# Factorial divergence of the $1/R$ series of H₂⁺ and its analogues

## 1. Premises and conventions

One electron moves in the field of two fixed nuclei, each of charge $Z$, a distance $R$ apart. The Hamiltonian is nonrelativistic and written in atomic units (hartree, bohr):

$$H=-\tfrac12\nabla^2-\frac{Z}{r_a}-\frac{Z}{r_b}.$$

$E$ is the electronic energy; the nuclear repulsion $Z^2/R$ is left out. The states are the lowest gerade (g) and ungerade (u) $\sigma$ levels, which both tend to the atomic 1s level as $R\to\infty$.

Measuring lengths in units of $1/Z$ turns $H$ into $Z^2$ times the Hamiltonian of H₂⁺ at distance $\rho=ZR$. Hence

$$E(Z,R)=Z^2\,\varepsilon(\rho),\qquad \rho=ZR. \tag{1}$$

The object of study is the long-range series

$$\varepsilon\sim\sum_{N\ge0}E_N\,x^{-N},\qquad x=2\rho. \tag{2}$$

Its Borel transform and Borel sum are

$$B(\tau)=\sum_{N\ge0}\frac{E_N}{N!}\tau^N,\qquad \varepsilon_B(x)=x\int e^{-x\tau}B(\tau)\,d\tau, \tag{3}$$

with the integral taken from 0 to infinity along the ray on which $x\tau>0$. The sign $\simeq$ means that the ratio of the two sides tends to 1 at large distance or large order.

Two further premises are adopted without proof.

- **Matching.** At large distance a solution may be built from its leading forms near each singular point and in the barrier between them, matched where the regions overlap.
- **Analyticity.** For some $x_0$, the Borel sum exists and is analytic in $|x|\ge x_0$, $\operatorname{Im}x\ne0$. It has the asymptotic expansion (2) up to both sides of the real axis. It equals the energy obtained from the ray eigenvalues defined in section 3.

## 2. Separation

In the scaled lengths take $\xi=(r_a+r_b)/\rho\ge1$ and $\eta=(r_a-r_b)/\rho\in[-1,1]$. Nucleus $a$ lies at $\xi=1$, $\eta=-1$. For $\sigma$ states

$$\nabla^2=\frac{4\left[\partial_\xi(\xi^2-1)\partial_\xi+\partial_\eta(1-\eta^2)\partial_\eta\right]}{\rho^2(\xi^2-\eta^2)},\qquad \frac1{r_a}+\frac1{r_b}=\frac{4\xi}{\rho(\xi^2-\eta^2)}.$$

Define $p$, with the sign of $\rho$, by

$$\varepsilon=-\frac{2p^2}{\rho^2}. \tag{4}$$

Put $\psi=X(\xi)Y(\eta)$, multiply the Schrödinger equation by $-\rho^2(\xi^2-\eta^2)/2$, and use $\xi^2-\eta^2=(\xi^2-1)+(1-\eta^2)$. With separation constant $A$,

$$\left[(\xi^2-1)X'\right]'+\left[2\rho\xi-A-p^2(\xi^2-1)\right]X=0, \tag{5}$$

$$\left[(1-\eta^2)Y'\right]'+\left[A-p^2(1-\eta^2)\right]Y=0. \tag{6}$$

Equation (6) is a symmetric double well with wells at $\eta=\pm1$. The g state has even $Y$, the u state odd $Y$.

## 3. One equation for both coordinates

Both (5) and (6) are cases of

$$\left[(1-y^2)W'\right]'+\left[A+2k(\nu-1)y-k^2(1-y^2)\right]W=0, \tag{7}$$

with these identifications:

| equation | $y$ | $k$ | $\nu$ |
|---|---|---|---|
| (6) | $\eta$ | $p$ | $1$ |
| (5) | $-\xi$ | $-p$ | $1-\rho/p$ |

A state localised on nucleus $a$ is regular at $y=-1$ and falls off from there as $e^{-k(1+y)}$.

Define the **ray eigenvalue** $\mathcal A(k,\nu)$ by two conditions: $W$ is regular at $y=-1$, and $W$ decays at infinity along the ray $k(1+y)>0$. Take the branch that is nodeless in the well, and set $W(-1)=1$.

- For $k<0$ the ray is $y\le-1$, the physical range of $\xi$. For real $\nu$ the problem is self-adjoint, so $\mathcal A$ is real.
- For $k>0$ the ray runs into the singular point $y=1$. It must pass below it ($k+i0$) or above it ($k-i0$). For real $\nu$ the two limits are complex conjugates.

## 4. The power series

Substitute

$$W=e^{-k(1+y)}\left(\frac{2}{1-y}\right)^{\nu}f(t),\qquad t=\frac{1+y}{1-y},\qquad A=2k\nu-\nu+\beta. \tag{8}$$

Since $2/(1-y)=1+t$ and $(1-y^2)\,d/dy=2t\,d/dt$, equation (7) becomes

$$t(1+t)^2f''+\left\{(1+t)\left[1+(1+2\nu)t\right]-4kt\right\}f'+(\beta+\nu^2t)f=0.$$

Insert $f=\sum_j d_jt^j$ with $d_0=1$, $d_{-1}=0$. The coefficient of $t^j$ gives

$$(j+1)^2d_{j+1}-D_jd_j+(j-1+\nu)^2d_{j-1}=0,\qquad D_j=4kj-2j(j+\nu)-\beta.$$

The case $j=0$ reads $\beta=-d_1$. For $j\ge1$,

$$\frac{d_j}{d_{j-1}}=\frac{(j-1+\nu)^2}{D_j-(j+1)^2d_{j+1}/d_j}.$$

Chaining these ratios gives

$$\beta=-\cfrac{\nu^2}{D_1-\cfrac{2^2(1+\nu)^2}{D_2-\cfrac{3^2(2+\nu)^2}{D_3-\cdots}}}. \tag{9}$$

Each $D_j$ is of order $k$. So $d_j=O(k^{-j})$, and each level of (9) fixes two more orders of $\beta$. Iteration starts with

$$\beta=-\frac{\nu^2}{4k}-\frac{2\nu^2(1+\nu)}{(4k)^2}+O(k^{-3}).$$

It also follows that $f\simeq1$ at fixed $t$. The prefactor in (8) is therefore the leading form of $W$ in the well and in the barrier.

**Energy condition.** The two coordinates must share one $A$, that is $\mathcal A(p,1)=\mathcal A(-p,\nu)$ with $\nu=1-\rho/p$. Write $\beta_\eta$ and $\beta_\xi$ for the two values of $\beta$. By (8) the condition is

$$M\equiv4p-2\rho-1+\nu+\beta_\eta-\beta_\xi=0. \tag{10}$$

Set $\lambda=1/(4p)$ and $\varphi=\rho/(2p)=x\lambda$. Then $\nu=1-2\varphi$, and (10) and (4) become

$$\varphi=\frac{1+\lambda(\beta_\eta-\beta_\xi)}{1+2\lambda},\qquad \varepsilon=-\frac1{2\varphi^2}. \tag{11}$$

To first order $\varphi=1-2\lambda$, so $\nu=-1+4\lambda$. Then $\beta_\eta=-\lambda-4\lambda^2+\dots$ and $\beta_\xi=\lambda-8\lambda^2+\dots$, which give

$$\varphi=1-2\lambda+2\lambda^2+O(\lambda^4).$$

With $x=\varphi/\lambda$ this yields two relations needed below:

$$4p=x+2+O(1/x),\qquad 1+\nu\simeq\frac4x. \tag{12}$$

**Coefficients.** Apply Lagrange's inversion theorem to $\lambda=\varphi(\lambda)/x$, which is allowed because $\varphi(0)\ne0$. Let $[\lambda^n]$ denote the coefficient of $\lambda^n$. Since $d\varepsilon/d\lambda=\varphi'/\varphi^3$, for $N\ge1$

$$E_N=\frac1N[\lambda^{N-1}]\,\varphi'\varphi^{N-3}=\frac{[\lambda^N]\,\varphi^{N-2}}{N-2}. \tag{13}$$

For $N=2$ the last form is replaced by $[\lambda^2]\ln\varphi$. The first coefficients are $E_0=-\tfrac12$, $E_1=-2$ and $E_2=E_3=0$. The term $E_1/x=-1/\rho$ is the attraction of the electron to the other nucleus. Equations (9), (11) and (13) generate the higher orders.

## 5. Response of the energy to a small change in $A$

Let the $\eta$ eigenvalue change by an exponentially small $\delta A$ at fixed $\rho$. In (10), $\partial\nu/\partial p=\rho/p^2\to0$ and the derivatives of the $\beta$ terms vanish as well, so $\partial M/\partial p\simeq4$. Keeping $M=0$ requires $\delta p\simeq-\delta A/4$. By (4) and (12),

$$\delta\varepsilon=-\frac{4p}{\rho^2}\,\delta p\simeq\frac{\delta A}{x}. \tag{14}$$

A change in the $\xi$ eigenvalue acts with the opposite sign.

## 6. The g–u splitting

Take $k=p>0$ and $\nu=1$. By (8),

$$W\simeq\frac{2\,e^{-p(1+\eta)}}{1-\eta},\qquad W(0)\simeq2e^{-p},\qquad W'(0)\simeq-2p\,e^{-p}.$$

The physical solutions are $Y_{g,u}\simeq W(\eta)\pm W(-\eta)$ in the barrier and $Y_{g,u}\simeq W$ in the left well. The upper sign belongs to g.

Multiply the equation for $W$ by $Y$, the equation for $Y$ by $W$, subtract, and integrate from $-1$ to $0$. The boundary term at $-1$ vanishes with $1-\eta^2$, leaving

$$(A_{g,u}-\mathcal A)\int_{-1}^0WY\,d\eta=\left[YW'-WY'\right]_{\eta=0}.$$

The integral is dominated by the well, where $W^2\simeq e^{-2p(1+\eta)}$, and is $\simeq1/(2p)$.

For g, $Y(0)\simeq2W(0)$ and $Y'(0)=0$. For u, $Y(0)=0$ and $Y'(0)\simeq2W'(0)$. The right side is thus $\pm2W(0)W'(0)\simeq\mp8p\,e^{-2p}$, and

$$A_{g,u}-\mathcal A\simeq\mp16p^2e^{-2p}.$$

This is smaller than every power of $1/p$, so both levels have the same series (2). Insert the difference $A_u-A_g\simeq32p^2e^{-2p}$ into (14). By (12), $e^{-2p}\simeq e^{-x/2-1}$. Hence

$$\Delta\varepsilon\equiv\varepsilon_u-\varepsilon_g\simeq2x\,e^{-x/2-1}=4\rho\,e^{-\rho-1}. \tag{15}$$

## 7. The imaginary part of the ray eigenvalue

Take $k>0$ on the side $k+i0$, and any real $\nu$ of order one.

**Flux identity.** On $-1<y<1$ define $J=(1-y^2)\operatorname{Im}(W^*W')$. Multiply (7) by $W^*$ and take the imaginary part:

$$J'=-|W|^2\operatorname{Im}\mathcal A.$$

Regularity gives $J(-1)=0$. The integral of $|W|^2$ is again dominated by the left well and is $\simeq1/(2k)$. Therefore

$$\operatorname{Im}\mathcal A\simeq-2k\,J(1), \tag{16}$$

where $J(1)$ is the limit from the left.

**Solution near $y=1$.** Put $z=2k(1-y)$ and $A\simeq2k\nu$. The terms of order $k$ in (7) give

$$\frac{d}{dz}\left(z\frac{dW}{dz}\right)+\left(\nu-\frac12-\frac z4\right)W=0.$$

With $W=e^{z/2}U(w)$ and $w=-z$ this is Kummer's equation, $wU''+(1-w)U'-\nu U=0$.

Along the ray $z\to-\infty$, so decay selects Tricomi's function $U(\nu,1,w)$. Its limiting forms are

$$U\simeq w^{-\nu}\quad\left(|w|\to\infty,\ |\arg w|<\tfrac{3\pi}{2}\right),\qquad U\simeq-\frac{\ln w+c_\nu}{\Gamma(\nu)}\quad(w\to0),$$

with $c_\nu$ real.

On the ray, $z=4k-2k(1+y)$ has $\operatorname{Im}z=4\operatorname{Im}k>0$. On the barrier side, where $z>0$, this fixes the branch $w=z\,e^{-i\pi}$.

**Matching.** For $1\ll z\ll k$, the barrier form (8) reads

$$W\simeq C\,z^{-\nu}e^{z/2},\qquad C=(4k)^\nu e^{-2k}.$$

Comparison with the large-$w$ form of $U$ gives

$$W\simeq C\,e^{-i\pi\nu}\,e^{z/2}\,U(\nu,1,z\,e^{-i\pi}).$$

**Flux.** As $z\to0$, $W$ is a constant phase times $C(\ln z-i\pi+c_\nu)/\Gamma(\nu)$. Hence

$$\operatorname{Im}\left(W^*\frac{dW}{dz}\right)\simeq\frac{\pi C^2}{\Gamma(\nu)^2\,z}.$$

Near $y=1$, $(1-y^2)\,d/dy\simeq-2z\,d/dz$, so $J(1)\simeq-2\pi C^2/\Gamma(\nu)^2$. Equation (16) gives

$$\operatorname{Im}\mathcal A(k+i0,\nu)\simeq\frac{\pi\,(4k)^{2\nu+1}e^{-4k}}{\Gamma(\nu)^2}. \tag{17}$$

For $\nu=1$ the result of section 6 is $A_u-A_g\simeq8pC$, while (17) is $4\pi pC^2$. The splitting is linear in the amplitude $C$ that reaches the far well, and the imaginary part is quadratic in it.

## 8. The imaginary part of the Borel sum

**Positive $x$.** The $\xi$ problem has $k<0$ and contributes no imaginary part of its own. The $\eta$ problem has $k=p>0$ and $\nu=1$, so $\operatorname{Im}\mathcal A\simeq\pi(4p)^3e^{-4p}$. Use (14), (12) and then (15):

$$\operatorname{Im}\varepsilon_B(x\pm i0)\simeq\pm\pi x^2e^{-x-2}\simeq\pm\pi\left(\frac{\Delta\varepsilon}{2}\right)^2. \tag{18}$$

The factor $e^{-2}$ comes from the shift in $4p=x+2+\dots$, that is, from the term $-1/\rho$ in the energy. The levels $\varepsilon_g$ and $\varepsilon_u$ are real, so neither equals the Borel sum.

**Negative $x$.** The roles are exchanged. The $\eta$ problem has $k<0$, and the $\xi$ problem has $4k\simeq|x|$ with $\nu$ near $-1$.

There $1/\Gamma(\nu)^2\simeq(1+\nu)^2$. Higher orders in $1/k$ do not displace this double zero: at $\nu=-1$ the fraction (9) terminates and $\beta$ is real, and the rest of the fraction enters through the factor $(1+\nu)^2$.

By (12), $(1+\nu)^2\simeq16/x^2$. The power $(4k)^{2\nu+1}$ in (17) supplies a factor $1/|x|$, and (14) supplies another. Thus

$$\operatorname{Im}\varepsilon_B(x+i0)=O\left(|x|^{-4}e^{-|x|}\right),\qquad x\to-\infty. \tag{19}$$

## 9. Large orders

Apply Cauchy's formula to $\varepsilon_B-E_0$ in the region $|x|>x_0$, cut along both halves of the real axis. The circle at infinity contributes nothing, because $\varepsilon_B\to E_0$. The $E_N$ are real, so the jump across a cut is $2i\operatorname{Im}\varepsilon_B(x+i0)$. Then

$$\varepsilon_B(x)-E_0=\frac1\pi\int_{|x'|>x_0}\frac{\operatorname{Im}\varepsilon_B(x'+i0)}{x'-x}\,dx'+h(x).$$

The term $h$ comes from the circle $|x'|=x_0$. It is analytic outside that circle, so its coefficients in powers of $1/x$ are $O(x_0^N)$.

Expand $1/(x'-x)=-\sum_{N\ge1}x'^{\,N-1}x^{-N}$ and compare with (2):

$$E_N=-\frac1\pi\int_{|x|>x_0}x^{N-1}\operatorname{Im}\varepsilon_B(x+i0)\,dx+O(x_0^N). \tag{20}$$

For large $N$ the integrand peaks near $|x|=N$, where (18) and (19) apply.

- The positive axis gives $-e^{-2}\int_0^\infty x^{N+1}e^{-x}dx=-e^{-2}(N+1)!$. Moving the lower limit to 0 changes this by $O(x_0^N)$.
- The negative axis gives an alternating term of size $O\big((N-5)!\big)$. Relative to the first it is $O(N^{-6})$.

Therefore

$$\boxed{E_N\simeq-\int_0^\infty\left(\frac{\Delta\varepsilon}{2}\right)^2x^{N-1}dx\simeq-e^{-2}\,(N+1)!} \tag{21}$$

with $\Delta\varepsilon$ taken from (15). Three consequences follow.

1. The ratio $E_{N+1}/E_N\simeq N+2$ is unbounded, so the series diverges at every finite $R$.
2. All coefficients of sufficiently high order are negative, because the weight in (21) is a square.
3. Inserted in (3), the coefficients (21) sum to $-e^{-2}/(1-\tau)^2$. This double pole lies on the integration path when $x>0$. For $x+i0$ the path passes below it and picks up $i\pi$ times the residue $x^2e^{-x-2}$ of the integrand, in agreement with (18).

## 10. The smallest term, and general $Z$

By (21) the high-order terms of (2) have magnitudes

$$T_N\simeq e^{-2}(N+1)!\,x^{-N},\qquad \frac{T_N}{T_{N-1}}\simeq\frac{N+1}{x}.$$

They fall while $N+1<x$ and rise afterwards, so the minimum lies at $N\simeq x=2\rho$. Put $N+1=x$ and use Stirling's formula, $x!\simeq\sqrt{2\pi x}\,x^xe^{-x}$:

$$T_{\min}\simeq\sqrt{2\pi}\,x^{3/2}e^{-x-2}=4\sqrt\pi\,\rho^{3/2}e^{-2\rho-2}\simeq\sqrt{\frac\pi\rho}\left(\frac{\Delta\varepsilon}{2}\right)^2. \tag{22}$$

Hence $T_{\min}/\Delta\varepsilon\simeq\sqrt{\pi\rho}\,e^{-\rho-1}\to0$. At large distance the smallest term is far below the splitting, although the series does not distinguish g from u.

Equation (1) restores the nuclear charge. The coefficient of $(2R)^{-N}$ in $E$ is $Z^{2-N}E_N$, and the smallest term lies at $N\simeq2ZR$. In hartree, with $E_B=Z^2\varepsilon_B$,

$$\Delta E\simeq4Z^3R\,e^{-ZR-1},\qquad |\operatorname{Im}E_B|\simeq\frac{\pi}{Z^2}\left(\frac{\Delta E}{2}\right)^2,\qquad Z^2T_{\min}\simeq4\sqrt\pi\,Z^2(ZR)^{3/2}e^{-2ZR-2}. \tag{23}$$

These results hold for the lowest g–u pair, with fixed equal nuclei and $ZR\to\infty$, under the premises of section 1.

## 11. Illustration: Li₂⁵⁺

Take $Z$ = 3 and $R$ = 2.5 bohr (1.32 Å). Then $\rho$ = 7.5 and $x$ = 15.

**Series.** Equations (9), (11) and (13) give $E_5=0$ and the following coefficients and terms.

| $N$ | $E_N$ | $E_N/[-e^{-2}(N+1)!]$ | $-Z^2E_Nx^{-N}$ (meV) |
|---|---|---|---|
| 4 | −36 | 2.217 | 174 |
| 6 | −480 | 0.704 | 10.3 |
| 7 | −6816 | 1.249 | 9.77 |
| 8 | −3.102 × 10⁴ | 0.632 | 2.96 |
| 9 | −4.539 × 10⁵ | 0.924 | 2.89 |
| 10 | −5.425 × 10⁶ | 1.004 | 2.30 |
| 11 | −5.950 × 10⁷ | 0.918 | 1.68 |
| 12 | −8.382 × 10⁸ | 0.995 | 1.58 |
| 13 | −1.183 × 10¹⁰ | 1.003 | 1.49 |
| 14 | −1.784 × 10¹¹ | 1.008 | 1.50 |
| 15 | −2.896 × 10¹² | 1.023 | 1.62 |

No coefficient through $N=15$ is positive. From $N=12$ to $15$ they agree with (21) within 5 %. The two smallest terms in the table are those with $N=13$ and $14$, where $N+1$ reaches $x$. Equation (23) gives 1.48 meV for the smallest term.

**Levels.** For $k<0$ the fraction (9) selects the minimal solution of its recurrence (Pincherle's theorem), for which $f$ stays finite as $\xi\to\infty$. It thus gives $A$ as a function of $p$. In (6), the expansion $Y=\sum_jc_j\eta^j$ gives

$$(j+1)(j+2)\,c_{j+2}+\left[A-p^2-j(j+1)\right]c_j+p^2c_{j-2}=0.$$

At large $j$ the ratio $c_{j+2}/c_j$ either tends to 1 or falls as $p^2/j^2$. The second case makes $Y$ regular at $\eta=\pm1$. Imposing it for even and for odd $j$ fixes $p$, and (4) and (1) give

- $E_g$ = -5.73414 hartree,
- $E_u$ = -5.67926 hartree.

The series summed through $N=13$ gives -5.70761 hartree, which lies between the two levels.

**Splitting and imaginary part.** The two levels are 1.49 eV apart. The asymptotic splitting in (23) is 1.49 eV, the same within 2 %. From it, (23) gives $|\operatorname{Im}E_B|$ = 7.17 meV. The smallest term is 0.206 times this imaginary part and 9.88 × 10⁻⁴ times the splitting.

The passage of the terms through a minimum, derived in section 10, is shown for $Z$ = 3 and $R$ = 2.5 bohr by plotting the tabulated terms $-Z^2E_Nx^{-N}$ together with their large-order form $Z^2e^{-2}(N+1)!\,x^{-N}$. The computed terms scatter about the curve at low order and settle onto it as $N$ grows. The curve falls to about 1.5 meV near $N+1=x$ = 15, below the horizontal line that marks $|\operatorname{Im}E_B|$, and then rises without bound.

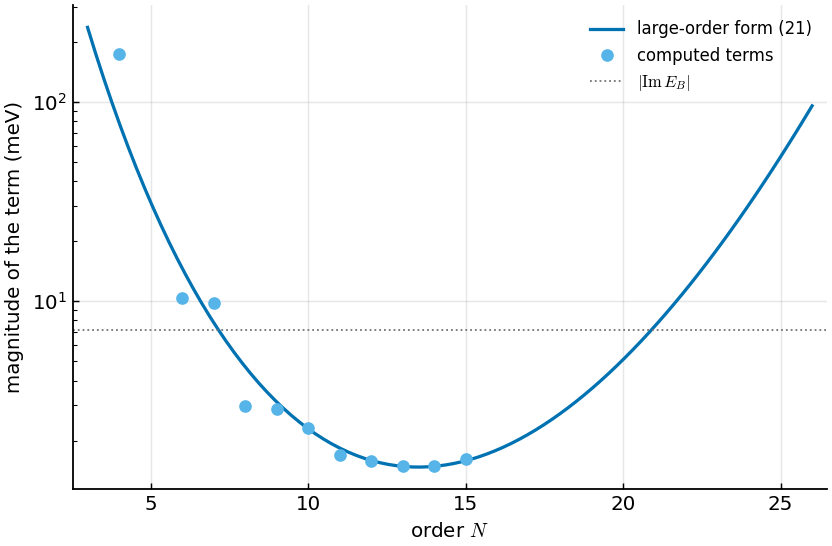

